# Quasiparticle tunnelling exponents of the 5/2 candidate edges

## Premises and conventions

I want the temperature and voltage dependence of the current that quasiparticles carry between the two edges of a $5/2$ liquid at a constriction. I write $e>0$ for the elementary charge and $G_0=e^2/2\pi\hbar$ for the conductance quantum, and I reserve the letter $h$ for scaling dimensions. My premises are these.

1. The filling is $2+\nu$ with $\nu=1/2$. The two integer channels pass the constriction without backscattering and are decoupled from the rest.
2. Each edge of the half-filled level carries one chiral boson $\phi$, which holds the charge and moves downstream at speed $v_c$. It also carries $|C|\ge1$ neutral Majorana fermions $\psi_j$ of speed $v_n$, which move downstream for $C>0$ and upstream for $C<0$. The electron operators are $\psi_je^{2i\phi}$.
3. The edges sit at the decoupled fixed point. The Hamiltonian is a sum of free charged and neutral parts, with no interaction between them, and opposite edges are coupled by nothing but tunnelling.
4. A quasiparticle operator is allowed if every electron operator is single-valued around it.
5. The incoming edges are in equilibrium at temperature $T$, and their electrochemical potentials differ by $eV$. Tunnelling takes place at one point, and I work to second order in its amplitude.
6. Both $k_BT$ and $e|V|$ lie far below a cutoff $E_0=\hbar/\tau_0$, and I keep the leading order in these ratios.

I define the candidate edges by their values of $C$: Pfaffian $1$, PH-Pfaffian $-1$, 331 state $2$, 113 state $-2$, $SU(2)_2$ state $3$, anti-Pfaffian $-3$.

The scaling dimension $h$ of an operator $O$ on one edge, and its tunnelling exponent $g$, are defined by the zero-temperature correlator at a fixed position:

$$\langle O^\dagger(t)O(0)\rangle=(1+it/\tau_0)^{-2h},\qquad g=2h. \tag{1}$$

A downstream field depends on $t-x/v$ and an upstream field on $t+x/v$. At $x=0$ these coincide. The dimension of a product of independent factors is therefore the sum of their dimensions, whatever their directions. By premise 3, $h=h_c+h_n$, and I can compute the charged and neutral parts separately.

## The charged factor

The boson of a liquid of filling $\nu$ has the mode expansion

$$\phi(x,t)=\sqrt\nu\int_0^\infty\frac{dk}{\sqrt k}\,e^{-kv_c\tau_0/2}\left[b_ke^{ik(x-v_ct)}+\text{h.c.}\right],$$

with $[b_k,b_{k'}^\dagger]=\delta(k-k')$ and electron number density $\rho=\partial_x\phi/2\pi$. In the ground state,

$$\langle\phi(x,t)\phi(0,0)\rangle-\langle\phi^2\rangle=\nu\int_0^\infty\frac{dk}{k}\,e^{-kv_c\tau_0}\left[e^{ik(x-v_ct)}-1\right]=-\nu\ln\left[1+\frac{i(t-x/v_c)}{\tau_0}\right]. \tag{2}$$

Subtracting the complex conjugate at $t=0$ gives $[\phi(x),\phi(0)]=2i\nu\arctan(x/v_c\tau_0)$, which tends to $i\pi\nu\,\mathrm{sgn}\,x$ as $\tau_0\to0$. Differentiating with respect to $x$ gives $[\rho(x),\phi(0)]=i\nu\delta(x)$, and hence

$$[\rho(x),e^{ia\phi(0)}]=-a\nu\,\delta(x)\,e^{ia\phi(0)}.$$

So $e^{ia\phi}$ removes $Q=a\nu$ electrons, and I call $Qe$ its charge. Because $\phi$ is Gaussian, the correlator of $e^{ia\phi}$ is the exponential of $a^2$ times expression (2), namely $(1+it/\tau_0)^{-a^2\nu}$. Comparison with (1) gives

$$h_c=\frac{a^2\nu}{2}=\frac{Q^2}{2\nu}=Q^2. \tag{3}$$

## Which operators are allowed

I continue to imaginary time $t_E=it$ and use the complex coordinate $z=t_E-ix/v_c$. By (2), the product $e^{2i\phi(z)}e^{ia\phi(0)}$ behaves as $z^{2a\nu}=z^a$. The charged part of an electron thus acquires the phase $e^{2\pi ia}$ on a circuit around the quasiparticle. Premise 4 requires each $\psi_j$ to acquire the inverse phase.

The product of a Majorana field with itself contains the identity, which cannot change on a circuit. The phase of $\psi_j$ must therefore square to one, so $2a$ is an integer and $Q$ is a multiple of $1/4$. There are two cases.

- For integer $a$, every $\psi_j$ is periodic, and the neutral factor of lowest dimension is the identity. The smallest nonzero charge of this kind is $e/2$, with the operator $O_{1/2}=e^{i\phi}$.
- For half-integer $a$, every one of the $|C|$ Majorana fields is antiperiodic. The smallest charge is $e/4$, with the operator $O_{1/4}=\sigma_1\cdots\sigma_{|C|}\,e^{i\phi/2}$. Here the twist field $\sigma_j$ is the operator of lowest dimension around which $\psi_j$ changes sign.

## The dimension of a twist field

I take one Majorana field, with its own complex coordinate, and expand it about a twist field at the origin:

$$\psi(z)=\sum_n\psi_nz^{-n-1/2},\qquad\{\psi_m,\psi_n\}=\delta_{m+n,0}.$$

Antiperiodicity makes $n$ an integer. The lowest state is annihilated by all $\psi_n$ with $n>0$, and the zero mode obeys $\psi_0^2=1/2$. For $|z|>|w|$ the correlator in that state is a geometric series:

$$\langle\psi(z)\psi(w)\rangle_\sigma=\frac1{\sqrt{zw}}\left[\frac12+\sum_{n\ge1}\left(\frac wz\right)^n\right]=\frac{z+w}{2\sqrt{zw}\,(z-w)}.$$

Putting $z=w+\delta$ and expanding, I get $1/\delta+\delta/8w^2+O(\delta^2)$. The stress tensor of a free Majorana field is $\mathcal T=\frac12:\!(\partial\psi)\psi\!:$, where normal ordering subtracts the pole $1/\delta$. Therefore

$$\langle\mathcal T(w)\rangle_\sigma=\frac12\lim_{\delta\to0}\frac{\partial}{\partial\delta}\left[\langle\psi(w+\delta)\psi(w)\rangle_\sigma-\frac1\delta\right]=\frac1{16w^2}.$$

By the conformal Ward identity, this expectation value equals $h_\sigma/w^2$ in the state created by a primary field of dimension $h_\sigma$. Hence $h_\sigma=1/16$. For an upstream field, $z$ is replaced by its conjugate and the calculation is unchanged. The Majorana fields are independent, so the neutral factor of $O_{1/4}$ has $h_n=|C|/16$.

## The exponents

Equation (3) gives $h_c=1/16$ for $Q=1/4$ and $h_c=1/4$ for $Q=1/2$. Adding the neutral parts and doubling,

$$\boxed{g_{e/4}=\frac18+\frac{|C|}{8},\qquad g_{e/2}=\frac12.} \tag{4}$$

| Edge | $C$ | $h_n$ for $e/4$ | $g_{e/4}$ | $g_{e/2}$ |
|---|---|---|---|---|
| Pfaffian | $1$ | $1/16$ | $1/4$ | $1/2$ |
| PH-Pfaffian | $-1$ | $1/16$ | $1/4$ | $1/2$ |
| 331 | $2$ | $1/8$ | $3/8$ | $1/2$ |
| 113 | $-2$ | $1/8$ | $3/8$ | $1/2$ |
| $SU(2)_2$ | $3$ | $3/16$ | $1/2$ | $1/2$ |
| anti-Pfaffian | $-3$ | $3/16$ | $1/2$ | $1/2$ |

## A second route for 331 and 113

Two Majorana fields are equivalent to one boson, so the edges with $|C|=2$ can be written as two-boson theories. Their kinetic terms are fixed by the matrices

$$K_{331}=\begin{pmatrix}3&1\\1&3\end{pmatrix},\qquad K_{113}=\begin{pmatrix}1&3\\3&1\end{pmatrix},$$

with charge vector $q=(1,1)$. The operator $e^{i(l_1\phi_1+l_2\phi_2)}$ has $Q=q^{\mathsf T}K^{-1}l$, which is $1/4$ for $l=(1,0)$ and $l=(0,1)$ in both cases.

The charged eigenvector $(1,1)/\sqrt2$ has eigenvalue $4$. The neutral eigenvector $(1,-1)/\sqrt2$ has eigenvalue $2$ for 331 and $-2$ for 113, the sign giving its direction. I rescale each mode by the square root of the modulus of its eigenvalue, so that it obeys (2) with $\nu$ replaced by $1$. The coefficients of the two rescaled modes in the exponent become $p_c=1/\sqrt8$ and $p_n=\pm1/2$. Then $g=p_c^2+p_n^2=3/8$, in agreement with (4).

This form also shows what premise 3 does. A density coupling between the two modes of a stable edge is removed by a linear transformation that preserves the kinetic term. For 331 that is a rotation, which leaves $p_c^2+p_n^2$ unchanged. For 113 it is a hyperbolic rotation through some parameter $\eta$, which gives

$$g=(p_c\cosh\eta+p_n\sinh\eta)^2+(p_c\sinh\eta+p_n\cosh\eta)^2=\frac38\cosh2\eta\pm\frac{\sqrt2}{4}\sinh2\eta.$$

The 331 value thus survives such a coupling, whereas the 113 value rests on the decoupling.

## The backscattered current

For a quasiparticle of charge $Qe$ I write the tunnelling Hamiltonian as $H_T=\gamma A+\gamma^*A^\dagger$. The operator $A=O_2^\dagger O_1$ moves the quasiparticle from edge 1 to edge 2. Constant normalisation factors are absorbed in the energy $\gamma$. If several operators share the same charge and dimension, I choose them orthogonal; their cross correlators then vanish, and $|\gamma|^2$ stands for the sum of their squared amplitudes.

Each edge contributes one factor (1), so the correlator of $A$ decays with the power $4h=2g$. The conformal map from the plane to the thermal cylinder replaces $\tau_0+it$ by $\sin[\pi\theta(\tau_0+it)]/\pi\theta$, where $\theta=k_BT/\hbar$. Thus

$$\langle A^\dagger(t)A(0)\rangle=\left[\frac{\pi\theta\tau_0}{\sin\pi\theta(\tau_0+it)}\right]^{2g},$$

and the correlator with $A$ and $A^\dagger$ interchanged is the same. A transfer along the bias releases the energy $\hbar\omega=QeV$, and a transfer against it costs that energy. I count the backscattered current $I$ as positive along the bias. Fermi's golden rule for the two rates gives

$$I=\frac{Qe|\gamma|^2}{\hbar^2}\,[P(\omega)-P(-\omega)],\qquad P(\omega)=\int_{-\infty}^\infty dt\,e^{i\omega t}\langle A^\dagger(t)A(0)\rangle. \tag{5}$$

The sine has no zero in the strip $0<\mathrm{Re}(\tau_0+it)<1/\theta$, and the integrand decays at both ends. By Cauchy's theorem I may shift the contour to

$$t=\frac{u}{\pi\theta}-\frac{i}{2\theta}+i\tau_0,\qquad u\ \text{real},$$

on which the sine equals $\cosh u$. With the reduced bias $y=\omega/2\pi\theta=QeV/2\pi k_BT$,

$$P(\omega)=e^{\pi y-\omega\tau_0}\,\frac{(\pi\theta\tau_0)^{2g}}{\pi\theta}\int_{-\infty}^\infty\frac{e^{2iyu}\,du}{\cosh^{2g}u}. \tag{6}$$

I substitute $s=1/(1+e^{-2u})$. Then $\cosh^{-2}u=4s(1-s)$, $e^{2u}=s/(1-s)$ and $du=ds/[2s(1-s)]$, and the integral becomes Euler's beta integral:

$$2^{2g-1}\int_0^1s^{g+iy-1}(1-s)^{g-iy-1}\,ds=2^{2g-1}\frac{|\Gamma(g+iy)|^2}{\Gamma(2g)}.$$

Premise 6 sets $e^{-\omega\tau_0}$ to one. The remaining integral is even in $y$, so the difference in (5) turns $e^{\pi y}$ into $2\sinh\pi y$. With the dimensionless amplitude $\lambda=|\gamma|/E_0$,

$$I=\frac{2Qe\lambda^2E_0}{\hbar}\left(\frac{2\pi k_BT}{E_0}\right)^{2g-1}\sinh(\pi y)\,\frac{|\Gamma(g+iy)|^2}{\Gamma(2g)}. \tag{7}$$

## The two power laws

At small bias, $\sinh\pi y\to\pi y$. The linear backscattering conductance $G=\lim_{V\to0}I/V$ is then

$$\boxed{\frac{G}{G_0}=4\pi^2Q^2\lambda^2\,\frac{\Gamma(g)^2}{\Gamma(2g)}\left(\frac{2\pi k_BT}{E_0}\right)^{2g-2}.} \tag{8}$$

For $y\gg1$, Stirling's formula gives $|\Gamma(g+iy)|^2\to2\pi y^{2g-1}e^{-\pi y}$. The temperature cancels from (7), leaving

$$\boxed{I=\frac{2\pi Qe\lambda^2E_0}{\hbar\,\Gamma(2g)}\left(\frac{QeV}{E_0}\right)^{2g-1}.} \tag{9}$$

For charge $e/4$ and $|C|=1,2,3$, the conductance therefore varies as $T^{-3/2}$, $T^{-5/4}$ and $T^{-1}$. The current at large bias varies as $V^{-1/2}$, $V^{-1/4}$ and $V^0$. Since $G$ grows on cooling, I impose the weak backscattering of premise 5 as the condition $G\ll\nu G_0$, which bounds the temperature from below.

The $e/2$ process adds a term of the same form with $g=1/2$. Its ratio to the $e/4$ conductance scales as $T^{(3-|C|)/4}$. This ratio falls on cooling for $|C|=1,2$ and is constant for $|C|=3$.

For $g<1/2$, the current rises at small bias by (8) and falls at large bias by (9), so $dI/dV$ changes sign. Setting the logarithmic derivative of (7) to zero locates the change at a root $y_0$ of

$$\pi\coth\pi y_0=2\,\mathrm{Im}\,\frac{\Gamma'(g+iy_0)}{\Gamma(g+iy_0)}. \tag{10}$$

For $g=1/2$, the identity $|\Gamma(\tfrac12+iy)|^2=\pi/\cosh\pi y$ gives $I\propto\tanh\pi y$, and $dI/dV$ stays positive.

Equation (7) joins the linear regime (8) to the large-bias law (9), and I plot it at fixed temperature for the three $e/4$ exponents, dividing each current by its own $2\pi k_BTG/Qe$ so that the curves coincide at small bias. For $g=1/4$ and $g=3/8$ the current peaks at $y_0$ = 0.265 and 0.457 respectively, and then falls as $V^{-1/2}$ and $V^{-1/4}$. For $g=1/2$ it levels off without a maximum.

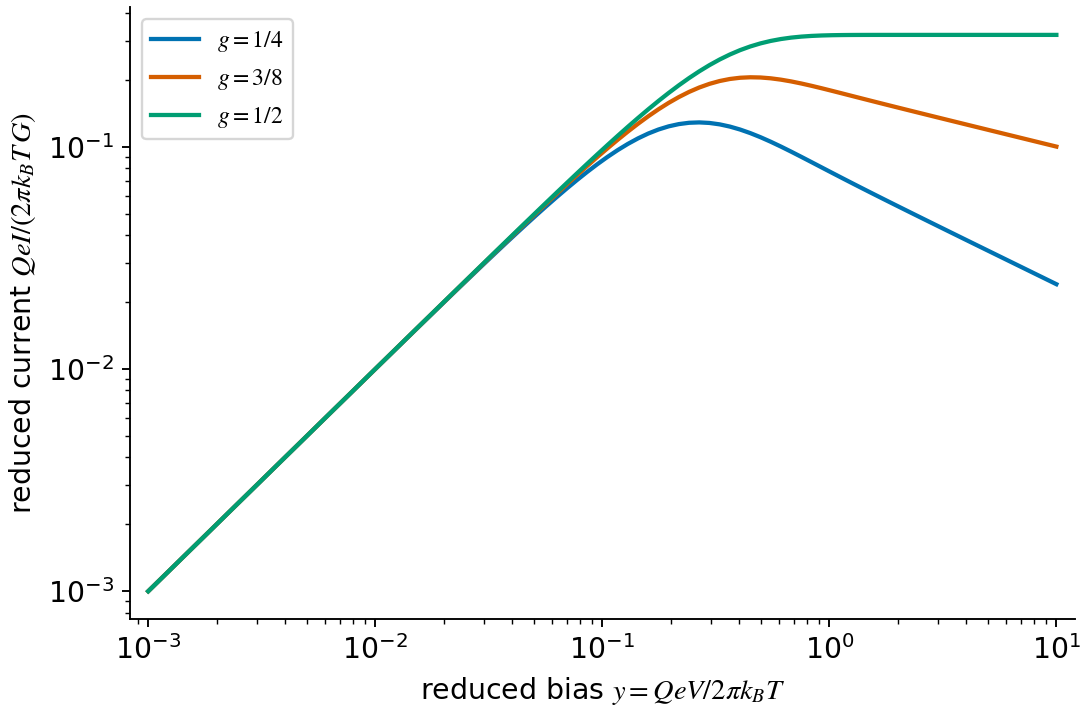

## A constriction of finite length

To treat a long channel, I relax the point contact of premise 5. I replace $A$ by $\int_0^Lf(x)A(x)\,dx$, with $f\ge0$ and $\int_0^Lf\,dx=1$. This assumes that the tunnelling amplitude has a constant phase along the channel.

Detailed balance, $P(-\omega)=e^{-\omega/\theta}P(\omega)$, turns (5) into $G=(Qe|\gamma|/\hbar)^2P(0)/k_BT$, so I need the correlator at zero bias. Each mode $m=c,n$ runs in opposite directions on the two edges. For two tunnelling points a distance $x$ apart, it supplies one factor with argument $t-x/v_m$ and one with $t+x/v_m$. After the same contour shift, $\cosh^{-2g}u$ in (6) is replaced by

$$\prod_m[\cosh(u-d_m)\cosh(u+d_m)]^{-2h_m}=\prod_m[\cosh^2u+\sinh^2d_m]^{-2h_m},$$

where $d_m=\pi\theta x/v_m$. Each bracket lies between $\cosh^2u$ and $\cosh^2u\,\cosh^2d_m$. The conductance $G_L$ of the channel is an average over separations $|x|\le L$ with non-negative weight. Hence $G_L=FG$, with $G$ given by (8) and

$$F_{\min}\le F\le1,\qquad F_{\min}=\prod_m\left[\cosh\frac{\pi k_BTL}{\hbar v_m}\right]^{-4h_m}. \tag{11}$$

Every $|d_m|$ grows with temperature, so $F$ decreases with temperature. For $T_a<T_b$ this gives $1\le F(T_a)/F(T_b)\le1/F_{\min}(T_b)$, and therefore

$$\left(\frac{T_b}{T_a}\right)^{2-2g}\le\frac{G_L(T_a)}{G_L(T_b)}\le\frac{1}{F_{\min}(T_b)}\left(\frac{T_b}{T_a}\right)^{2-2g}. \tag{12}$$

## Numerical illustration: a long GaAs constriction

I take a model constriction in a GaAs electron sheet and assume that its edges are of the 331 type, with $g=3/8$, and that the $e/2$ amplitude is zero. The results below belong to this model.

An assumed density $n_s$ of 3 × 10¹¹ cm⁻² reaches filling $5/2$ at the field $B=4\pi\hbar n_s/5e$, which is 4.96 T. The magnetic length $\ell=\sqrt{\hbar/eB}$ is 11.5 nm. For the static dielectric constant $\epsilon$ I use the compiled value 12.87 (Rakita 2019, at 300 K), and I assume that it holds at low temperature. The Coulomb energy $e^2/4\pi\epsilon\epsilon_0\ell$ is then 9.72 meV. I set the cutoff at an assumed fraction 0.02 of this energy, so $E_0$ is 0.194 meV.

The other assumed parameters are an amplitude $\lambda$ of 0.005, a channel length $L$ of 500 nm, a charge speed $v_c$ of 5 × 10⁴ m/s and a neutral speed $v_n$ of 10⁴ m/s. The channel is 43 magnetic lengths long. Equations (8) and (11), with $Q=1/4$, $h_c=1/16$ and $h_n=1/8$, give:

| $T$ (mK) | $G/G_0$, point contact | $F_{\min}$ |
|---|---|---|
| 10 | 0.0248 | 0.989 |
| 20 | 0.0104 | 0.959 |
| 30 | 0.00629 | 0.912 |

Throughout this range $G$ is below a tenth of $\nu G_0$, and $2\pi k_BT$ is below a tenth of $E_0$, as premises 5 and 6 ask.

For the point contact, (10) has the root $y_0$ = 0.457. At 10 mK the differential conductance therefore changes sign at a bias of 0.00989 mV, where $eV$ is also below a tenth of $E_0$. An edge with $g=1/4$ would have $y_0$ = 0.265, with the sign change at 0.00573 mV.

For the long channel, I evaluate (12) between 10 mK and 30 mK, keeping the same length and speeds for all candidates:

| Edges | $g$ | Lower bound on the conductance ratio | Upper bound |
|---|---|---|---|
| Pfaffian, PH-Pfaffian | $1/4$ | 5.20 | 5.44 |
| 331, 113 | $3/8$ | 3.95 | 4.33 |
| $SU(2)_2$, anti-Pfaffian | $1/2$ | 3 | 3.44 |

The three intervals do not overlap. In this model, a backscattering conductance that rises by a factor between 3.95 and 4.33 on cooling from 30 mK to 10 mK selects $g=3/8$, and hence $|C|=2$, among the six candidates. Because (4) is independent of the sign of $C$, the 331 edge and the decoupled 113 edge both give that result.